\section*{Open-system convex hull and ambient-driven tie-line reversal}

A film stack in oxygen exchanges oxygen with the gas and keeps its other elements. Let the gas fix the oxygen chemical potential $\mu_{\mathrm O}$. A condensed phase with Gibbs energy $g$ per mole of atoms and oxygen fraction $x_{\mathrm O}<1$ is then represented by
\begin{equation}
\varphi=\frac{g-x_{\mathrm O}\,\mu_{\mathrm O}}{1-x_{\mathrm O}},
\label{eq:phi}
\end{equation}
plotted against the fractions of the elements other than oxygen. The stable phases lie on the lower convex hull of these points. A reaction between condensed phases that releases $n>0$ moles of O$_2$ changes direction at
\begin{equation}
\frac{p^*}{p_0}=\exp\!\left[-\frac{\Delta G^0}{nRT}\right].
\label{eq:pstar}
\end{equation}
If two phases react to two others, this pressure is also where one tie line replaces another, provided that no further phase intervenes. The derivation below makes that proviso precise.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Temperature $T$ and total pressure are fixed. The total pressure equals the standard pressure $p_0=$ 100000 Pa, and an inert gas makes up the balance when the oxygen partial pressure $p$ is changed.
\item There is a finite list of condensed phases, solid or liquid, each of fixed composition. One formula unit of phase $\alpha$ contains $\nu_i^\alpha$ atoms of element $i\neq\mathrm O$ and $\nu_{\mathrm O}^\alpha$ atoms of oxygen. Its Gibbs energy per mole of formula units is $G^\alpha$.
\item The Gibbs energy of the stack is the sum of these bulk terms. Interface and strain energies are set to zero.
\item The gas is ideal, in internal equilibrium, and so large that exchange with the stack leaves $\mu_{\mathrm O}$ unchanged. Elements other than oxygen do not enter the gas.
\end{enumerate}

Equilibrium between O$_2$ and its atoms gives $2\mu_{\mathrm O}=\mu_{\mathrm O_2}$, so that
\begin{equation}
\mu_{\mathrm O}=\tfrac12\left[\mu^0_{\mathrm O_2}+RT\ln\frac{p}{p_0}\right].
\label{eq:mu}
\end{equation}
The number of non-oxygen atoms in a formula unit is $N^\alpha=\sum_i\nu_i^\alpha$, and every listed phase has $N^\alpha>0$. Oxygen gas is not a point of the diagram. It enters through $\mu_{\mathrm O}$.

\subsection*{The quantity that equilibrium minimises}

Stack and gas together form a closed system at fixed temperature and pressure, so their total Gibbs energy is a minimum at equilibrium. When the oxygen content of the stack rises by $dn_{\mathrm O}$, the gas loses the same amount and its Gibbs energy changes by $-\mu_{\mathrm O}\,dn_{\mathrm O}$. Because $\mu_{\mathrm O}$ is constant, this integrates to
\begin{equation}
G_{\mathrm{total}}=\text{const}+G_{\mathrm{stack}}-\mu_{\mathrm O}n_{\mathrm O}.
\end{equation}
The stack therefore minimises $\Omega=G_{\mathrm{stack}}-\mu_{\mathrm O}n_{\mathrm O}$.

Let $m_\alpha\ge0$ be the moles of formula units of phase $\alpha$. Then $G_{\mathrm{stack}}=\sum_\alpha m_\alpha G^\alpha$ and $n_{\mathrm O}=\sum_\alpha m_\alpha\nu_{\mathrm O}^\alpha$, which gives
\begin{equation}
\Omega=\sum_\alpha m_\alpha\Phi^\alpha,\qquad
\Phi^\alpha=G^\alpha-\nu_{\mathrm O}^\alpha\mu_{\mathrm O}.
\label{eq:Omega}
\end{equation}
The amounts $b_i$ of the other elements are conserved:
\begin{equation}
\sum_\alpha m_\alpha\nu_i^\alpha=b_i\qquad(i\neq\mathrm O).
\label{eq:balance}
\end{equation}
There is no such condition for oxygen, since the gas supplies or removes it. This missing condition is what takes one composition axis out of the diagram.

\subsection*{From the minimum to the hull}

Let $B=\sum_i b_i$ be the total amount of non-oxygen atoms, and define
\begin{equation}
w_\alpha=\frac{m_\alpha N^\alpha}{B},\qquad
y_i^\alpha=\frac{\nu_i^\alpha}{N^\alpha},\qquad
\varphi^\alpha=\frac{\Phi^\alpha}{N^\alpha}.
\end{equation}
Here $w_\alpha$ is the share of the non-oxygen atoms that sits in phase $\alpha$. Summing \eqref{eq:balance} over $i$ gives $\sum_\alpha w_\alpha=1$, and dividing \eqref{eq:Omega} and \eqref{eq:balance} by $B$ gives
\begin{equation}
\frac{\Omega}{B}=\sum_\alpha w_\alpha\varphi^\alpha,\qquad
\sum_\alpha w_\alpha y_i^\alpha=\frac{b_i}{B},\qquad w_\alpha\ge0.
\label{eq:hull}
\end{equation}
The smallest value of such a weighted mean at a given composition $b_i/B$ is, by definition, the lower convex hull of the points $(y^\alpha,\varphi^\alpha)$.

To recover \eqref{eq:phi}, insert $g=G/(N+\nu_{\mathrm O})$, $x_{\mathrm O}=\nu_{\mathrm O}/(N+\nu_{\mathrm O})$ and $1-x_{\mathrm O}=N/(N+\nu_{\mathrm O})$:
\begin{equation}
\frac{g-x_{\mathrm O}\mu_{\mathrm O}}{1-x_{\mathrm O}}
=\frac{G-\nu_{\mathrm O}\mu_{\mathrm O}}{N}=\varphi .
\end{equation}
The denominator $1-x_{\mathrm O}$ converts from one mole of all atoms to one mole of conserved atoms.

For Pb--Zr--Ti--O the conserved elements are Pb, Zr and Ti. The quaternary equilibrium at fixed $\mu_{\mathrm O}$ is thus drawn in a ternary triangle. The oxygen content needs no axis, because it follows from the stable phases and their amounts.

The hull moves with the ambient according to
\begin{equation}
\frac{\partial\varphi^\alpha}{\partial\mu_{\mathrm O}}=-\frac{\nu_{\mathrm O}^\alpha}{N^\alpha}.
\end{equation}
Raising $\mu_{\mathrm O}$ lowers each point in proportion to its oxygen content per conserved atom, so phases rich in oxygen gain on phases poor in it.

\subsection*{A test for stability: the supporting plane}

Choose one number $\lambda_i$ for each conserved element and define the excess of a phase as
\begin{equation}
e^\alpha=\Phi^\alpha-\sum_i\nu_i^\alpha\lambda_i .
\label{eq:excess}
\end{equation}
Suppose that $e^\alpha\ge0$ for every phase in the list. With \eqref{eq:balance}, any admissible stack obeys
\begin{equation}
\Omega=\sum_i b_i\lambda_i+\sum_\alpha m_\alpha e^\alpha\;\ge\;\sum_i b_i\lambda_i .
\end{equation}
Equality holds if and only if every phase present has $e^\alpha=0$. A stack made of phases with zero excess is therefore an equilibrium stack, and a phase with positive excess is absent from every equilibrium stack of the same composition.

Geometrically, $\sum_i y_i\lambda_i$ is a plane over the composition triangle, and $e^\alpha/N^\alpha$ is the height of a phase above it. Two phases share a tie line when such a plane touches both of them.

\subsection*{Reversal of a reaction}

Write a reaction with coefficients $s_\alpha$, positive for products and negative for reactants, that releases $n$ moles of O$_2$. Its element balances are
\begin{equation}
\sum_\alpha s_\alpha\nu_i^\alpha=0,\qquad
\sum_\alpha s_\alpha\nu_{\mathrm O}^\alpha+2n=0 .
\label{eq:rb}
\end{equation}
One mole of reaction changes $\Omega$ by
\begin{equation}
\Delta\Phi=\sum_\alpha s_\alpha\Phi^\alpha
=\sum_\alpha s_\alpha G^\alpha+2n\mu_{\mathrm O}.
\end{equation}
With \eqref{eq:mu} and the standard reaction energy $\Delta G^0=\sum_\alpha s_\alpha G^\alpha+n\mu^0_{\mathrm O_2}$ this becomes
\begin{equation}
\Delta\Phi=\Delta G^0+nRT\ln\frac{p}{p_0}.
\label{eq:dphi}
\end{equation}
For $n>0$ the right side increases with $p$ and vanishes at the pressure \eqref{eq:pstar}. Below $p^*$ the reaction lowers $\Omega$ and runs forward. Above $p^*$ it runs backward. For $n=0$ the sign of $\Delta\Phi$ does not depend on $p$, and the oxygen pressure cannot reverse the reaction.

\subsection*{When the reversal switches a tie line}

Take three conserved elements and the reaction
\begin{equation}
a\,\mathrm A+b\,\mathrm B\;\longrightarrow\;c\,\mathrm C+d\,\mathrm D+n\,\mathrm O_2,
\qquad a,b,c,d,n>0,
\end{equation}
where no three of the four phases lie on one line in the composition triangle. Both sides contain the same conserved atoms. Their common composition lies between A and B and also between C and D, so the segments AB and CD cross there.

The first balance in \eqref{eq:rb} removes the plane from the sum of the excesses, whatever the $\lambda_i$:
\begin{equation}
c\,e^{\mathrm C}+d\,e^{\mathrm D}-a\,e^{\mathrm A}-b\,e^{\mathrm B}=\Delta\Phi .
\label{eq:key}
\end{equation}
At $p^*$ we have $\Delta\Phi=0$. The plane through A, B and C then also contains D. Now add the proviso: \emph{at $p^*$ every other listed phase lies strictly above this plane.}

\begin{itemize}
\item Slightly above $p^*$, keep the plane through A, B and C. Equation \eqref{eq:key} gives $d\,e^{\mathrm D}=\Delta\Phi>0$, so D lies above it. The other phases stay above it by continuity. The plane supports the hull, and A and B share a tie line.
\item Slightly below $p^*$, use the plane through A, C and D. Equation \eqref{eq:key} gives $-b\,e^{\mathrm B}=\Delta\Phi<0$, so B lies above it. Again the others stay above, and C and D share a tie line.
\end{itemize}

Below $p^*$ any stack that contains both A and B can lower $\Omega$ by reacting, so their contact is unstable. At $p^*$ four condensed phases coexist. This proves the tie-line reversal under the stated proviso.

\subsection*{Illustration: a titanate film on a zirconia layer}

Consider a model Pb--Zr--Ti--O system at 900 K. Its list of phases and all the Gibbs energies in the following table are assumed, so the results belong to the model. The zeros of energy are the condensed metals and O$_2$ gas at 900 K and $p_0$, hence $\mu^0_{\mathrm O_2}=0$.

\begin{center}
\begin{tabular}{lcc}
Phase & $(\nu_{\mathrm{Pb}},\nu_{\mathrm{Zr}},\nu_{\mathrm{Ti}};\nu_{\mathrm O})$ & $G$ (kJ/mol)\\
\hline
Pb & $(1,0,0;0)$ & 0\\
Zr & $(0,1,0;0)$ & 0\\
Ti & $(0,0,1;0)$ & 0\\
PbO & $(1,0,0;1)$ & −130\\
TiO$_2$ & $(0,0,1;2)$ & −780\\
ZrO$_2$ & $(0,1,0;2)$ & −930\\
PbTiO$_3$ & $(1,0,1;3)$ & −940\\
PbZrO$_3$ & $(1,1,0;3)$ & −1065\\
ZrTiO$_4$ & $(0,1,1;4)$ & −1720
\end{tabular}
\end{center}

The question is whether a PbTiO$_3$ film can rest on ZrO$_2$. The candidate reaction is
\begin{equation}
\mathrm{PbTiO_3+ZrO_2\longrightarrow Pb+ZrTiO_4+\tfrac12\,O_2}.
\label{eq:film}
\end{equation}
One Pb, one Zr and one Ti stand on each side, and five oxygen atoms, so $n=\tfrac12$. The standard reaction energy is
\begin{equation}
\Delta G^0=G(\mathrm{ZrTiO_4})-G(\mathrm{PbTiO_3})-G(\mathrm{ZrO_2}),
\end{equation}
which equals 150 kJ/mol. Equation \eqref{eq:pstar} becomes $p^*=p_0\exp[-2\Delta G^0/(RT)]$ and gives $p^*=$ 3.88 × 10⁻¹³ Pa.

A second pressure matters, at which the film itself decomposes:
\begin{equation}
\mathrm{PbTiO_3\longrightarrow Pb+TiO_2+\tfrac12\,O_2}.
\end{equation}
Its standard energy is 160 kJ/mol, and it reverses at $p_{\mathrm d}=$ 2.68 × 10⁻¹⁴ Pa, below $p^*$.

The proviso is checked with \eqref{eq:excess}. The next table lists $e^\alpha$ in kJ/mol at a growth pressure $p_{\mathrm g}=$ 10 Pa, at $p^*$ and at $p_{\mathrm d}$. The plane at $p_{\mathrm g}$ passes through PbTiO$_3$, ZrO$_2$ and ZrTiO$_4$. The plane at $p_{\mathrm d}$ passes through Pb, PbTiO$_3$ and ZrTiO$_4$. At $p^*$ both choices give the same plane.

\begin{center}
\begin{tabular}{lccc}
Phase & $p_{\mathrm g}$ & $p^*$ & $p_{\mathrm d}$\\
\hline
Pb & 115.5 & 0 & 0\\
Zr & 861.1 & 630.0 & 620.0\\
Ti & 721.1 & 490.0 & 460.0\\
PbO & 20.0 & 20.0 & 30.0\\
TiO$_2$ & 10.0 & 10.0 & 0\\
ZrO$_2$ & 0 & 0 & 10.0\\
PbTiO$_3$ & 0 & 0 & 0\\
PbZrO$_3$ & 15.0 & 15.0 & 35.0\\
ZrTiO$_4$ & 0 & 0 & 0
\end{tabular}
\end{center}

At $p^*$ the four phases of \eqref{eq:film} have zero excess and all others lie above, as the proviso demands. The table also covers the pressures in between. With the three touching phases held fixed, the $\lambda_i$ are linear combinations of their $\Phi^\alpha$, so each excess is a linear function of $\mu_{\mathrm O}$. An excess that is nonnegative at both ends of an interval and positive at one end is positive throughout its interior. This yields two ranges:

\begin{itemize}
\item For $p^*<p\le p_{\mathrm g}$, PbTiO$_3$ and ZrO$_2$ share a tie line. The film is stable against the layer.
\item For $p_{\mathrm d}<p<p^*$, Pb and ZrTiO$_4$ share a tie line. PbTiO$_3$ still lies on the hull, but its contact with ZrO$_2$ is unstable.
\end{itemize}

Equation \eqref{eq:dphi} gives the driving energies. At $p_{\mathrm g}$, reaction \eqref{eq:film} would cost 116 kJ/mol. At a reducing pressure of 10⁻¹³ Pa, inside the second range, it changes $\Omega$ by −5.07 kJ/mol and runs forward.

The width of the second range follows by subtracting the two standard energies, in which $G(\mathrm{PbTiO_3})$ cancels:
\begin{equation}
\ln\frac{p^*}{p_{\mathrm d}}=\frac{2}{RT}\left[G(\mathrm{TiO_2})+G(\mathrm{ZrO_2})-G(\mathrm{ZrTiO_4})\right].
\end{equation}
The bracket is the energy gained when ZrTiO$_4$ forms from its two oxides. In the model it is 10 kJ/mol, and $p^*/p_{\mathrm d}=$ 14.5.

The cation exchange
\begin{equation}
\mathrm{PbTiO_3+ZrO_2\longrightarrow PbZrO_3+TiO_2}
\end{equation}
has $n=0$. It costs 25 kJ/mol at every oxygen pressure, so the ambient cannot drive it. In this model the contact of PbTiO$_3$ with ZrO$_2$ is lost through the release of oxygen, at $p^*=$ 3.88 × 10⁻¹³ Pa.

The sign change of $\Delta\Phi$ in \eqref{eq:dphi}, which reverses a reaction, is plotted against the oxygen pressure for the film reaction \eqref{eq:film}, the decomposition of PbTiO$_3$ and the cation exchange, all at 900 K. As the pressure falls, the film reaction reaches zero first, at $p^*$, and the decomposition follows on a parallel line at $p_{\mathrm d}$. The line of the cation exchange is horizontal and stays above zero.

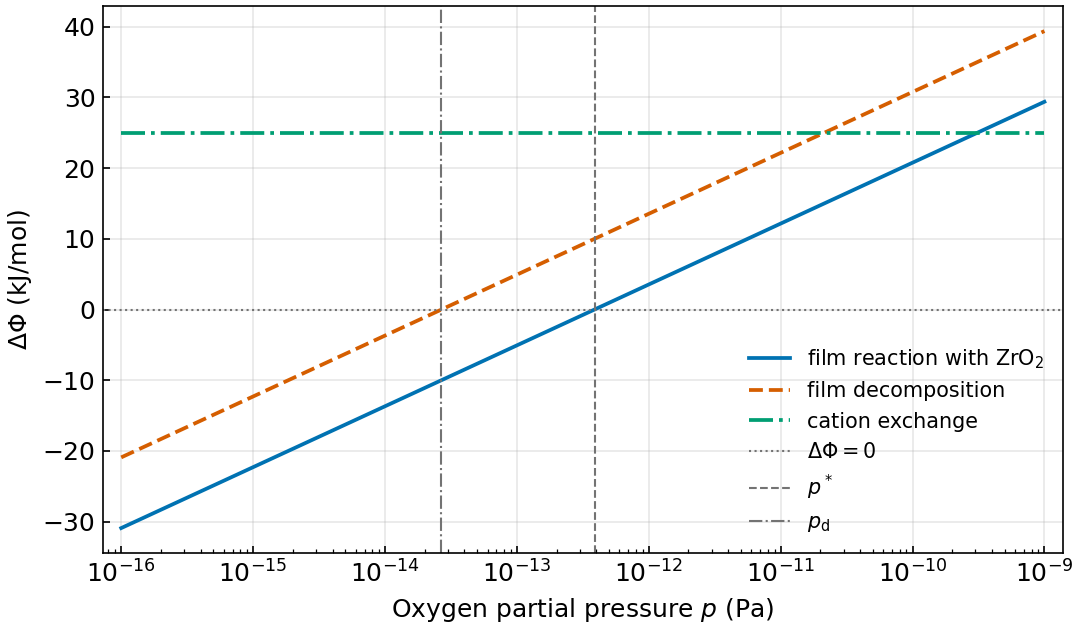

